# Electron-counting coverage of H and NH₂ on Ga-terminated c-plane GaN

The ligand coverage of a semiconducting Ga-terminated c-plane GaN surface follows from two counts: the electrons that the surface must hold so that the crystal below is free of a mean field, and the states that lie below the surface gap. I derive both counts, set them equal, and then apply the result to a surface that carries H alone.

## Conventions and premises

A coverage $\theta_X$ is the number of adsorbates $X$ per surface Ga atom. I write

$$\theta_L=\theta_{\mathrm H}+\theta_{\mathrm{NH_2}}+\theta_{\mathrm{CH_3}},\qquad \theta_D=\theta_{\mathrm{NH_3}} .$$

Depth $z$ is measured from the outermost Ga plane into the crystal. Charges are per surface site, in units of the elementary charge $e>0$.

My premises are these.

1. **Structure.** The Ga plane is complete. Each surface Ga has three bonds to N below and one orbital that points outward. There are no Ga or N adatoms, and each adsorbate occupies one site.
2. **Bulk bonds.** All Ga–N bonds deep in the crystal have the same length $b$ and ideal tetrahedral angles. Each holds one electron pair, centred at a distance $fb$ from Ga, with the same $f$ between 0 and 1 for all bonds.
3. **Electrostatics.** There is no field in the vacuum. In the flat-band case there is no space charge, and the mean field deep in the crystal is zero.
4. **Levels.** The surface orbitals are the outward Ga orbitals and one orbital per adsorbate, taken as orthonormal and independent of the Ga–N bond states. The adsorbate levels, before they couple to Ga, lie below the whole band of bare Ga dangling orbitals. The energy interval between them overlaps the bulk gap.
5. **Filling.** States below the Fermi level are full and states above it are empty. Thermal excitation is left out of the count.

By *semiconducting* I mean here that the Fermi level lies in that common energy interval.

## Step 1: a bare Ga dangling bond holds 3/4 electron

I obtain this number from the field in the crystal, so that it doesn't rest on a rule for sharing electrons.

The vertical bond and the three backbonds of a tetrahedral atom have unit vectors that add to zero. Each backbond therefore descends by $b/3$. One bilayer consists of a Ga plane, an N plane lower by $b/3$, and a vertical bond of length $b$ to the next Ga plane. Its height is

$$\frac b3+b=\frac{4b}{3}.$$

Without its outer electrons, Ga has charge $+3$ and N has charge $+5$. The four bond pairs of a bilayer carry $-8$, so each bilayer is neutral. Let the surface hold an additional $\nu$ electrons per site in the outward Ga orbitals.

I now go down through a bilayer deep in the crystal, with $z'$ the depth below its own Ga plane. The complete bilayers above it contribute zero net charge. The laterally averaged charge $Q$ above a given depth is then:

| Range of $z'$ | Last charge passed | $Q$ |
|---|---|---|
| $0$ to $fb/3$ | Ga core, $+3$ | $3-\nu$ |
| $fb/3$ to $b/3$ | three backbond pairs, $-6$ | $-3-\nu$ |
| $b/3$ to $b/3+(1-f)b$ | N core, $+5$ | $2-\nu$ |
| $b/3+(1-f)b$ to $4b/3$ | vertical bond pair, $-2$ | $-\nu$ |

Since the vacuum field is zero, Gauss's law gives the averaged field along $z$ as $eQ/(A\varepsilon_0)$, where $A$ is the area per site. Its integral over the bilayer is proportional to

$$\int_0^{4b/3}Q\,dz' = 3\,\frac{fb}{3}-3\,\frac{(1-f)b}{3}+2(1-f)b-\nu\,\frac{4b}{3}.$$

The first three terms give

$$fb-(1-f)b+2(1-f)b=fb+(1-f)b=b .$$

The position $f$ of the bond pair has dropped out. Zero mean field requires $b-4\nu b/3=0$, and hence

$$\boxed{\nu=\frac34}.$$

The integral was taken over a deep bilayer. A relaxation of the upper bilayers that leaves their bonds filled changes no net charge above it, so it leaves $\nu$ unchanged.

The opposite face gives a check. A stack of complete bilayers ends below with N atoms whose outward orbitals each hold a pair. The stack is neutral, so the $3/4$ electron added at the Ga face must be removed from the N face. An N dangling bond is left with $2-3/4=5/4$ electron. The two values add to one bond pair, as they must when a cut bond is closed again.

## Step 2: the electrons brought by the adsorbates

I divide the outer electrons of each neutral adsorbate into those in its internal bonds and lone pairs, and those in the orbital that faces Ga.

| Adsorbate | Outer electrons | In internal pairs | In the orbital facing Ga |
|---|---:|---:|---:|
| H | 1 | 0 | 1 |
| NH₂ | 7 | 4 in N–H bonds, 2 in a lone pair | 1 |
| CH₃ | 7 | 6 in C–H bonds | 1 |
| NH₃ | 8 | 6 in N–H bonds | 2 |

H, NH₂ and CH₃ are thus one-electron ligands, while NH₃ is a dative ligand that brings a full pair.

If I remove the electrons in the last column, a one-electron ligand is left with charge $+1$ and NH₃ with charge $+2$. Let $N_e$ be the number of electrons per site in all surface orbitals. Step 1 fixes the net charge of everything added to the complete bilayers at $-3/4$. Therefore

$$-N_e+\theta_L+2\theta_D=-\frac34,$$

which gives

$$N_e=\frac34+\theta_L+2\theta_D. \tag{1}$$

Charge transfer between Ga and an adsorbate moves electrons within this set of orbitals. It doesn't change the sum in (1).

## Step 3: the states below the surface gap

I next need the number of states that these electrons can fill before they reach the dangling-bond states. I take a periodic cell with $n$ Ga sites and $m$ adsorbates. At a given surface wave vector, its Hamiltonian is

$$H=\begin{pmatrix}D&V\\V^\dagger&\Lambda\end{pmatrix}.$$

Here $D$ is the $n\times n$ block of the Ga dangling orbitals, $\Lambda$ the $m\times m$ block of the adsorbate orbitals, and $V$ their coupling. The blocks $D$ and $\Lambda$ may include coupling between neighbours.

I choose an energy $E$ above all eigenvalues of $\Lambda$ and below all eigenvalues of $D$, at every wave vector. Premise 4 provides such an energy. Then $D-E$ is positive definite, and so is $E-\Lambda$.

The number of eigenvalues of $H$ below $E$ is the number of negative eigenvalues of $H-E$. To find it, I use the invertible matrix

$$T=\begin{pmatrix}1&V(E-\Lambda)^{-1}\\0&1\end{pmatrix}.$$

In the product $T(H-E)T^\dagger$, the upper right block is

$$V+V(E-\Lambda)^{-1}(\Lambda-E)=V-V=0,$$

and the lower left block vanishes as its adjoint. What remains is

$$T(H-E)T^\dagger=
\begin{pmatrix}
D-E+V(E-\Lambda)^{-1}V^\dagger&0\\
0&\Lambda-E
\end{pmatrix}.$$

The upper block is the sum of a positive definite matrix and a positive semidefinite one. It has $n$ positive eigenvalues. The lower block has $m$ negative eigenvalues. Sylvester's law of inertia states that a Hermitian matrix keeps its numbers of positive, negative and zero eigenvalues under such a transformation with an invertible $T$. Hence $H$ has

- exactly $m$ states below $E$,
- exactly $n$ states above $E$,
- no state at $E$.

The same holds for each $E$ in the interval and at each wave vector, so the interval is a gap of the surface bands. The result depends neither on the arrangement of the adsorbates nor on the strength of their coupling to Ga.

Each adsorbate, whether a one-electron ligand or NH₃, thus supplies one state below the gap. With two spin directions, the capacity per site is

$$C=2(\theta_L+\theta_D). \tag{2}$$

## Step 4: the counting condition

With the Fermi level in the gap, the $m$ lower states are full and the $n$ upper states are empty. The number of electrons must then equal the capacity, $N_e=C$. From (1) and (2),

$$\frac34+\theta_L+2\theta_D=2\theta_L+2\theta_D .$$

The terms in $\theta_D$ cancel, and I obtain

$$\boxed{\theta_{\mathrm H}+\theta_{\mathrm{NH_2}}+\theta_{\mathrm{CH_3}}=\frac34}. \tag{3}$$

The remaining sites make up

$$1-\theta_L=\frac14 .$$

By premise 1 they are either empty or hold NH₃, so $0\le\theta_D\le1/4$.

The converse follows from the same difference,

$$N_e-C=\frac34-\theta_L .$$

If $\theta_L=3/4$, the electrons fill the lower states and no others, and the Fermi level can lie in the gap. If $\theta_L<3/4$, there are $3/4-\theta_L$ electrons per site in the upper states. If $\theta_L>3/4$, there are $\theta_L-3/4$ holes per site in the lower states. Under the flat-band premises, condition (3) is therefore both necessary and sufficient.

Two limits make the signs clear. The bare surface has a surplus of $3/4$ electron per site. A surface with a one-electron ligand on each Ga lacks $1/4$ electron per site.

The two lines cross only at $\theta_L=3/4$; to the left the electrons exceed the capacity of the lower states, and to the right they fall short of it. The lines show $N_e$ from (1) and $C$ from (2) against $\theta_L$, for the flat-band case without NH₃ ($\theta_D=0$).

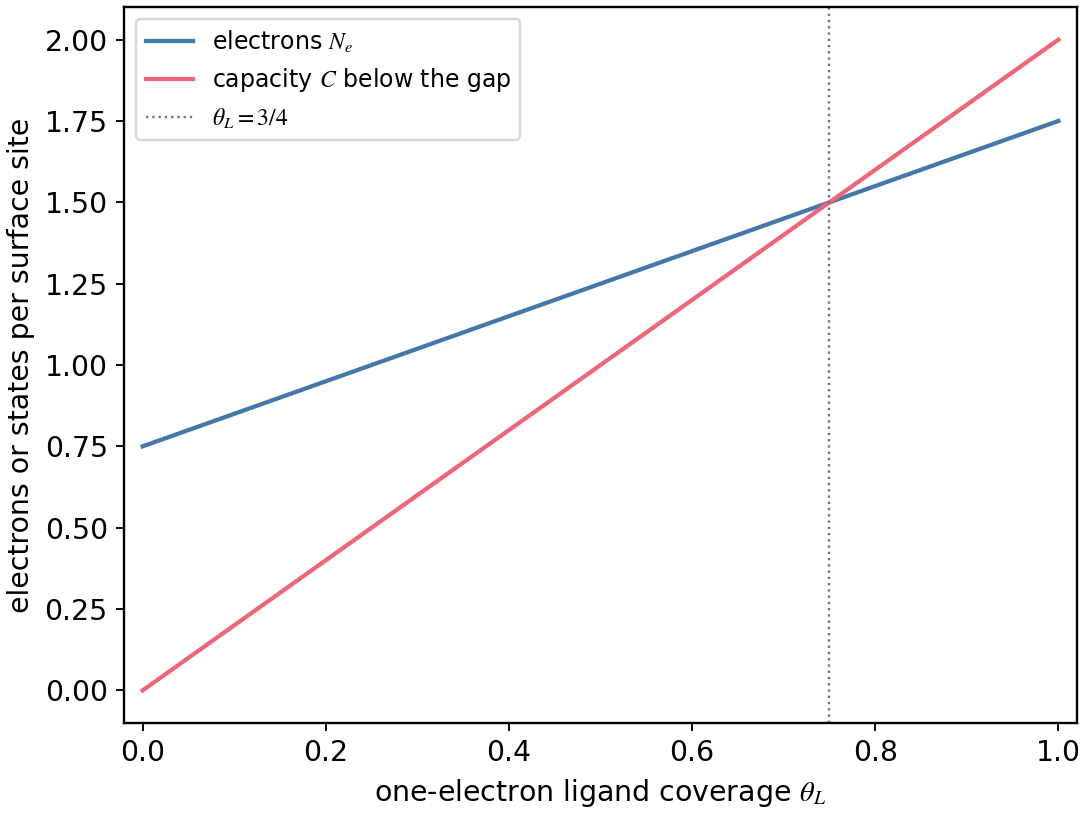

## Step 5: exchange of ligands and the smallest cell

Equation (3) contains the sum of the three one-electron ligands. Replacing H by NH₂ or CH₃ on the same site leaves the sum unchanged and keeps the surface semiconducting. Adding NH₃ to an empty site raises both $N_e$ and $C$ by 2 per added molecule, which also leaves the balance unchanged. Adding H to an empty site raises $N_e$ by 1 and $C$ by 2, and so creates one hole.

In a periodic cell with $p$ sites, the number of one-electron ligands is $3p/4$. This must be an integer, so $p$ is a multiple of 4. A $(2\times2)$ cell has $p=4$ and meets the condition with three ligands and one remaining site. With H alone, it holds three H atoms and one empty Ga site.

I can follow the electrons in this cell directly. The four dangling bonds bring $4\times3/4=3$ electrons and the three H atoms bring 3 more. The 6 electrons fill the three Ga–H bonding states. The three H atoms and the three Ga atoms below them bring $3+3\times3/4$ electrons, so the three Ga–H pairs lack $3\times2-3-3\times3/4=3/4$ electron. This is the $3/4$ electron given up by the empty site.

## Step 6: the condition with a depletion layer

A doped crystal can hold space charge below the surface, and I need its effect on (3) for the illustration. I now replace the flat-band part of premise 3 by an n-type crystal with a uniform density $N_D$ of singly ionised donors, fully depleted of carriers to a depth $W$. The mean field vanishes below $W$.

The donors contribute a positive charge $N_DW$ per area. With $n_s$ surface sites per area, this is

$$\eta=\frac{N_DW}{n_s}$$

per site. The dielectric polarisation induced by the field is zero both in the vacuum and below $W$, so its bound charges add to zero between these limits. The surface must then hold $\eta$ more electrons per site than in Step 2:

$$N_e=\frac34+\eta+\theta_L+2\theta_D .$$

The capacity (2) is unchanged. With the Fermi level at the surface still in the gap, $N_e=C$ gives

$$\theta_L=\frac34+\eta. \tag{4}$$

The sign is positive because each further one-electron ligand takes up one electron, which the donors supply.

It remains to find $W$ from the band bending $\phi$, the magnitude of the potential difference across the layer. At depth $z$, the charge between $z$ and $W$ sets the magnitude of the field to $eN_D(W-z)/(\varepsilon_r\varepsilon_0)$. Integration gives

$$\phi=\int_0^W\frac{eN_D(W-z)}{\varepsilon_r\varepsilon_0}\,dz
=\frac{eN_DW^2}{2\varepsilon_r\varepsilon_0},
\qquad
W=\sqrt{\frac{2\varepsilon_r\varepsilon_0\phi}{eN_D}} .$$

The surface Ga atoms form a triangular lattice of spacing $a$. Its primitive cell has the area $\sqrt3a^2/2$ and contains one site, so

$$n_s=\frac{2}{\sqrt3\,a^2}.$$

## Numerical illustration: H on Ga-terminated c-plane GaN in H₂-rich MOVPE

I take a model growth surface on which H is the sole adsorbate, so $\theta_{\mathrm{NH_2}}=\theta_{\mathrm{CH_3}}=\theta_{\mathrm{NH_3}}=0$. In the flat-band case, (3) gives $\theta_{\mathrm H}=3/4$ and an empty fraction of $1/4$.

For the densities I use an assumed site spacing of 0.32 nm. It gives 1.13 × 10¹⁵ cm⁻² surface sites and, at the flat-band coverage, 8.46 × 10¹⁴ cm⁻² H atoms.

For the doped case I assume a donor density of 10¹⁸ cm⁻³ and a band bending of 1 V. The field is parallel to the $c$ axis, so I use the compiled static dielectric constant of GaN along $c$, 10.4 at 300 K (Ioffe Institute). Carrying this value over to the growth temperature is an assumption of the model. The results are:

| Quantity | Value |
|---|---:|
| Depletion depth $W$ | 33.9 nm |
| Donor charge $N_DW$ | 3.39 × 10¹² cm⁻² |
| Shift of coverage $\eta$ | 0.00301 |
| H coverage $3/4+\eta$ | 0.7530 |

The shift can be expressed through $(2\times2)$ cells. Let a fraction $x$ of the cells carry four H atoms and the others three. The coverage is then

$$\theta_{\mathrm H}=\frac34(1-x)+x=\frac34+\frac x4,$$

so $x=4\eta$. In this model, 1.20 percent of the cells carry a fourth H atom, and the rest have three H atoms and one empty Ga site.